Question

Why does a pancake stack stick to a Josephson vortex, and with what energy?

In a layered superconductor, flux perpendicular to the layers is carried by stacks of pancake vortices and flux parallel to them by Josephson vortices. Their fields are at right angles, so I would expect no interaction. Yet Koshelev's crossing energy is negative, scales as Φ₀²/(γ²s) divided by a logarithm, and is supposed to line the stacks up in chains. How is it derived, including the prefactor, when the core of a Josephson vortex obeys nonlinear equations? What does it come to for a model of overdoped Bi₂Sr₂CaCu₂O₈ with reduced anisotropy, and how far can γ be lowered towards the regime of tilted vortices before the crossing state is lost?

Answer

The interaction does vanish for a straight stack. But the in-plane currents of the Josephson vortex push the pancakes out of line, against the magnetic attraction that aligns them, and this relaxation lowers the energy. The gain is governed by the sum of the squared forces, and a first integral of the nonlinear equations gives that sum without our having to solve them.

1. Model and premises

I use SI units. The layers lie at z = ns, with n an integer. Let λ = λ_ab be the penetration depth for in-plane currents, γ = λ_c/λ_ab the anisotropy and Φ₀ the flux quantum, and define

λ_J = γs,   η = λ/λ_J,   ε = Φ₀²/(4πμ₀λ²),   J = sε/π.

The Lawrence–Doniach energy for the phases φₙ and the vector potential A is

E = Σₙ ∫ dx dy [ (J/2)(∇φₙ − 2πA/Φ₀)² + (J/λ_J²)(1 − cos θₙ) ] + ∫ dV B²/(2μ₀).   (1)

The first term contains the in-plane components, and θₙ = φₙ₊₁ − φₙ − (2π/Φ₀)∫A_z dz is the gauge-invariant phase difference between layers n and n + 1. Varying A gives the sheet current in layer n,

jₙ = (2πJ/Φ₀)(∇φₙ − 2πA/Φ₀).   (2)

A pancake is a counterclockwise winding of one φₙ by 2π. A sheet current j from other sources exerts on it the Lorentz force Φ₀ j × ẑ.

The premises are:

(a) The amplitude of the order parameter is constant outside point-like pancake cores. There is no pinning and there are no thermal fluctuations.

(b) s ≪ λ. I take the limit s/λ → 0 at fixed η.

(c) η² ≪ 1, and the pancake displacements are small compared with λ_J. The Josephson term is kept to first order in the displacements: it fixes the currents of the undisturbed Josephson vortex and is left out of the restoring force.

2. The Josephson vortex

Put the vortex along x, at y = 0, between layers 0 and 1. Write Y = y/λ_J and m = n − 1/2, and let a prime on φₙ mean d/dY.

By (2) and Ampère's law, a phase gradient of order 1/λ_J makes B jump across a layer by an amount of order Φ₀s/(λ²λ_J). The gradients fall off as 1/m, as (4) below shows, so adding the jumps over the λ/s layers within a screening length multiplies this by ln(λ/s). The flux through the core area sλ_J is then of order Φ₀(s/λ)² ln(λ/s). This vanishes under (b), so A can be dropped in the core. Varying φₙ in (1) gives

φₙ″ = sin θₙ₋₁ − sin θₙ,   θₙ = φₙ₊₁ − φₙ.   (3)

The vortex is the solution in which θ₀ advances from 0 to 2π as Y runs from −∞ to ∞, and which has the two mirror symmetries of (3):

φ₁₋ₙ(Y) = −φₙ(Y),   and   φₙ(−Y) = π − φₙ(Y) for n ≥ 1.

Reversing its sense would reverse all the displacements below and leave the energy unchanged.

Far from the core the phase differences are small modulo 2π, and (3) becomes Laplace's equation in Y and m. Its solution with this winding is φₙ = (π/2) sign(m) + arctan(Y/m), so that

φₙ′ ≈ m/(m² + Y²),   θₙ ≈ −Y/(m² + Y²) modulo 2π.   (4)

3. A sum rule for the core currents

Multiply (3) by φₙ′ and sum over n. Shifting the index in the first term on the right gives

Σₙ φₙ′φₙ″ = Σₙ (φₙ₊₁′ − φₙ′) sin θₙ = d/dY Σₙ (1 − cos θₙ).

Hence the quantity

H = Σₙ [ (1/2)φₙ′² − (1 − cos θₙ) ]

is independent of Y. At large |Y| we may insert (4) and replace the sums by integrals over m. Both Σφₙ′² and Σθₙ² then equal π/(2|Y|), which tends to zero. Therefore H = 0.

Now evaluate H at Y = 0. The symmetries give φₙ = π/2 for n ≥ 1 and φₙ = −π/2 for n ≤ 0. Thus θ₀ = π, every other θₙ is zero, and Σ(1 − cos θₙ) = 2. With the notation pₙ = φₙ′(0),

Σₙ pₙ² = 4,   (5)

where the sum runs over all layers. Since p₁₋ₙ = −pₙ, each half of the crystal contributes 2, and no |pₙ| exceeds √2.

4. The force on the stack

Add a straight stack along z through x = y = 0. It adds the same phase to every layer and has A_z = 0, so it leaves each θₙ unchanged. Its field is perpendicular to that of the Josephson vortex. Its currents are the same in all layers, whereas those of the vortex change sign under n → 1 − n. The cross terms in (1) therefore cancel, and the straight stack has zero interaction energy.

It is not in equilibrium, however. By (2), the vortex drives a sheet current 2πJpₙ/(Φ₀λ_J) along y at the position of pancake n. The Lorentz force points along x and equals

Fₙ = 2πJpₙ/λ_J = 2sεpₙ/λ_J.   (6)

The pancakes thus move parallel to the Josephson vortex, in opposite directions above and below it. The current does not depend on x, so a displacement uₙ changes the energy by −Fₙuₙ.

5. The magnetic restoring force

Take one pancake at the origin. Under (c) the Josephson term is omitted here, and under (b) the other layers screen as a continuous medium. Let R be the distance from the z axis, r = √(R² + z²), and ê the azimuthal unit vector. The pancake's phase gradient is ê/R, so Ampère's law with (2) reads

∇²A − A/λ² = −[Φ₀s/(2πλ²R)] δ(z) ê.

The solution that is regular on the axis and decays at infinity is

A = ê Φ₀s b/(4πλR),   b = exp(−|z|/λ) − exp(−r/λ).

To verify it, note that for z ≠ 0 the equation reduces to ∂²b/∂R² − (1/R)∂b/∂R + ∂²b/∂z² = b/λ², which each exponential satisfies. The kink of the first exponential makes ∂A/∂z jump by −Φ₀s/(2πλ²R) at z = 0, which reproduces the source.

In a layer at height z this potential drives the sheet current −sA/(μ₀λ²). A pancake there is pulled towards the axis by the Lorentz force. Its pair energy v(R, z), measured from R = 0, has the slope

∂v/∂R = εs² b/(λR).   (7)

Now displace one pancake by u from an otherwise straight stack, and write X = u/λ. Sum (7) over the other layers, replacing the sum by ∫dz/s. We need two integrals over all z: that of exp(−|z|/λ) is 2λ, and that of exp(−r/λ) is 2R K₁(R/λ), where K₀ and K₁ denote modified Bessel functions. The restoring force is

(2sε/λ) g′(X),   g′(X) = 1/X − K₁(X).

Integrating from X = 0 gives the energy 2sε g(X), with

g(X) = K₀(X) + ln(X/2) + γ_E.   (8)

Here γ_E is Euler's constant, and g is extended to negative X as an even function. The small-argument series of K₀ gives

g ≈ (X²/4)(ℓ + 1/2),   g′ ≈ Xℓ/2,   ℓ = ln(2/X) + 1/2 − γ_E.   (9)

The magnetic tilt stiffness per pancake, force divided by displacement, is therefore sεℓ/λ².

This also shows why (c) requires small η. A displacement u changes θₙ by about u/R at distance R. The second-order Josephson energy is then of order J(u/λ_J)² times a logarithm, while (9) is of order J(u/λ)² times a logarithm. Apart from the logarithms, their ratio is η².

6. All pancakes displaced at once

The magnetic energy of the deformed stack is the sum of v(uₙ − uₖ) over all pairs, with v even in its lateral argument and taken at z = (n − k)s. Write each term as

v(uₙ − uₖ) = v(uₙ) + v(uₖ) + Dₙₖ.

The first two terms add up to Σₙ 2sε g(Xₙ). Two bounds show that the remainder drops out under (b).

First, b ≤ (r − |z|)/λ ≤ R/λ, so (7) gives |∂v/∂R| ≤ εs²/λ². Hence |Dₙₖ| ≤ 2sε(s/λ)|Xₖ|, and each Dₙₖ/(sε) tends to zero with s/λ.

Second, differentiating (7) gives

∂²v/∂R² = (εs²/λ) [ exp(−r/λ)/(λr) − b/R² ].

Both terms in the bracket lie between 0 and 1/(λ|z|), so |∂²v/∂R²| ≤ εs²/(λ²|z|). Now Dₙₖ is minus the integral of this second derivative, taken at α − β, over α from 0 to uₙ and β from 0 to uₖ. Therefore

|Dₙₖ|/(sε) ≤ |XₙXₖ|/|n − k|.

If |Xₙ| falls off at least as fast as 1/|m|, as section 8 confirms, this bound has a finite sum over pairs that is independent of s/λ. By dominated convergence, ΣDₙₖ/(sε) tends to zero.

Adding the work of the forces (6), we obtain the energy relative to the straight stack:

E = 2sε Σₙ [ g(Xₙ) − ηpₙXₙ ].   (10)

7. The crossing energy

Each term of (10) can be minimized separately. The displacement has the sign of pₙ, and its magnitude solves

g′(X) = f,   with f = η|pₙ|.   (11)

The function g′ rises from zero to a maximum f_c = 0.399 at X = 1.11. I take the root on this rising branch, which connects continuously to the straight stack. It is a local minimum, since at large X the function g grows logarithmically while the work grows linearly. It exists as long as η|pₙ| < f_c in every layer. Because |pₙ| ≤ √2, the condition η < f_c/√2 = 0.282 is sufficient.

With X(f) the root of (11), define the energy gain w and a function Λ by

w(f) = fX − g(X),   Λ(f) = f²/w(f).

Then (10) becomes

E× = −2sεη² Σₙ pₙ²/Λ(η|pₙ|).

By the sum rule (5), the numbers pₙ²/4 are weights that add up to one. Define L as the corresponding harmonic mean,

1/L = Σₙ (pₙ²/4)/Λ(η|pₙ|).   (12)

The crossing energy is then

E× = −8sεη²/L = −2Φ₀²/(πμ₀γ²sL).   (13)

In Gaussian units, where μ₀ is replaced by 4π, this reads E× = −2Φ₀²/(4π²γ²sL). The penetration depth has cancelled from the prefactor, because the squared force and the stiffness both scale as 1/λ⁴, apart from the logarithm.

8. The logarithm

For small f, equations (9) and (11) give X = 2f/ℓ and w = (X²/4)(ℓ − 1/2). Thus

uₙ ≈ 2λ²pₙ/(λ_J ℓ),   Λ ≈ ℓ²/(ℓ − 1/2),

where ℓ solves ℓ = ln(1/f) + ln ℓ + 1/2 − γ_E. It follows that Λ(f)/ln(1/f) → 1 as f → 0.

To carry this over to L, we need Λ to be monotonic. The ratio b/R² is half the mean of exp(−r/λ)/(λr) over a disc of radius R, so it decreases with R. By (7), g′(X)/X then decreases with X, and so X(f)/f increases with f. In particular, |Xₙ| is at most a constant times |pₙ|, which by (4) falls off as 1/|m|. This is the decay used in section 6.

Since dw/df = X(f), we have

1/Λ(f) = ∫₀¹ t [X(tf)/(tf)] dt,

which increases with f. Together with |pₙ| ≤ √2, this gives, for η < f_c/√2,

L ≥ Λ(√2 η).   (14)

Multiply (12) by ln(1/η) and let η → 0. Each factor ln(1/η)/Λ(η|pₙ|) tends to one, and all of them are bounded by ln(1/η)/Λ(√2 η), which also tends to one. The weights add up to one, so L/ln(1/η) → 1. To leading logarithmic order,

E× ≈ −2Φ₀²/(πμ₀γ²s ln(γs/λ_ab)).   (15)

A constant factor inside the logarithm lies beyond this order, as does the term ln ℓ. Both are contained in (12) and (13).

9. Why chains form

For a stack at a distance y from the vortex, the same calculation holds with pₙ replaced by φₙ′(Y). The resulting energy is negative and even in Y. It tends to zero at large |Y|, because Σφₙ′² falls off as π/(2|Y|) while 1/Λ stays bounded. The Josephson vortex is therefore a potential trough for the stack, and a stack at its centre is bound by |E×|, whatever its position along x.

Let Josephson vortices lie one above another in the plane y = 0, with a spacing Z large enough that their crossing energies add. Place a row of stacks in that plane with spacing d, and take for their mutual interaction the London repulsion of straight nearest neighbours. Relative to isolated stacks far from the plane, the energy per stack and unit length is

E×/Z + 2εK₀(d/λ).

The first term is negative and independent of d, and the second decays exponentially with d. Sufficiently dilute stacks therefore lower their energy by collecting in the plane of the Josephson vortices. Seen along z, they form a chain that marks that plane.

10. Numerical illustration

As a model of overdoped Bi₂Sr₂CaCu₂O₈ with reduced anisotropy, take the assumed parameters s = 1.5 nm, λ = 150 nm and γ = 400. The results below belong to this model. The scales are λ_J = 600 nm, η = 0.250 and sε = 113 meV.

The prefactor in (13) needs no information about the individual pₙ, but the mean (12) does. For it I assume the profile

pₙ = sign(m)/√(m² + a²),

which has the far-field form (4). Its sum of squares over all layers is (π/a) tanh(πa), so the sum rule (5) fixes a = 0.773. Solving (11) with the full function (8) gives:

n = 1:   pₙ = 1.09,   uₙ = 43.1 nm,   Λ = 2.55
n = 2:   pₙ = 0.593,   uₙ = 15.3 nm,   Λ = 3.50
n = 3:   pₙ = 0.382,   uₙ = 8.11 nm,   Λ = 4.12
n = 4:   pₙ = 0.279,   uₙ = 5.28 nm,   Λ = 4.54

The layers with n ≤ 0 have the opposite displacements. The largest displacement is 0.072 λ_J, less than a tenth of the Josephson length.

For the remaining layers I replace the sum in (12) by an integral over |m| > 4 and use (9). The result is L = 3.04. This is larger than ln(1/η) = 1.39, so I insert it in (13) instead of using the limiting form (15):

E× = −18.6 meV,   or   |E×|/k_B = 215 K.

Without any assumption about the profile, (14) gives L ≥ 2.03, and hence |E×| ≤ 27.8 meV.

The leading-logarithmic form (15) lies above even this upper bound over the whole range of the figure, which shows |E×| against γ at fixed s = 1.5 nm and λ = 150 nm. The result (13) for the assumed profile stays below the bound and falls somewhat faster than 1/γ², because L grows with γ. The limiting form overestimates it by a factor of 2.2 at γ = 400, and the gap narrows only slowly at larger anisotropy.

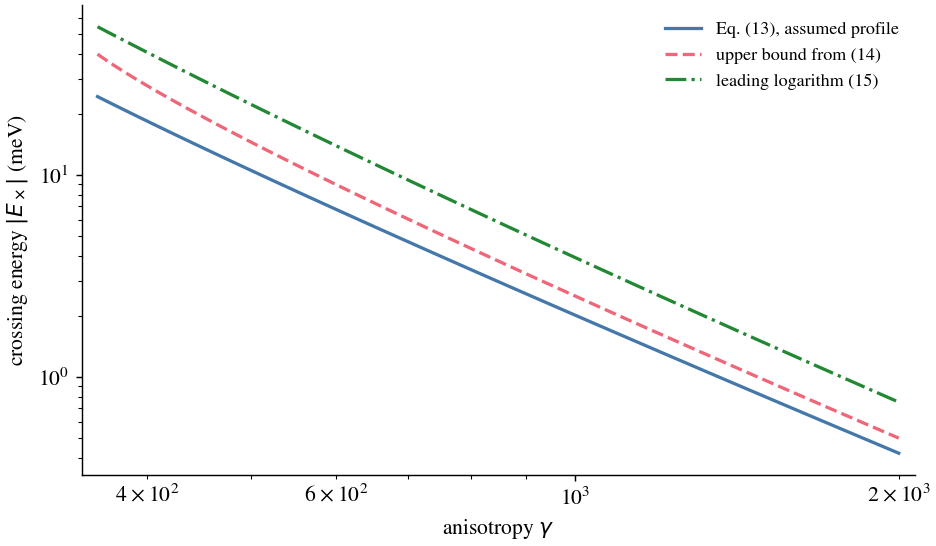

Lowering γ at fixed s and λ increases the forces while leaving the magnetic restoring force unchanged. The minimum of (10) is guaranteed for γ > √2 λ/(s f_c) = 354, which includes the value chosen here. With the assumed profile it disappears at

γ = λp₁/(s f_c) = 272.

Below this anisotropy, the force on the two pancakes next to the Josephson vortex exceeds the largest magnetic restoring force that the stack can supply, and the energy (10) has no crossing state. At the threshold u₁ = 0.41 λ_J, which lies outside premise (c). This value of γ is therefore a threshold of (10), and the limit on γ for the full energy (1) is not determined here.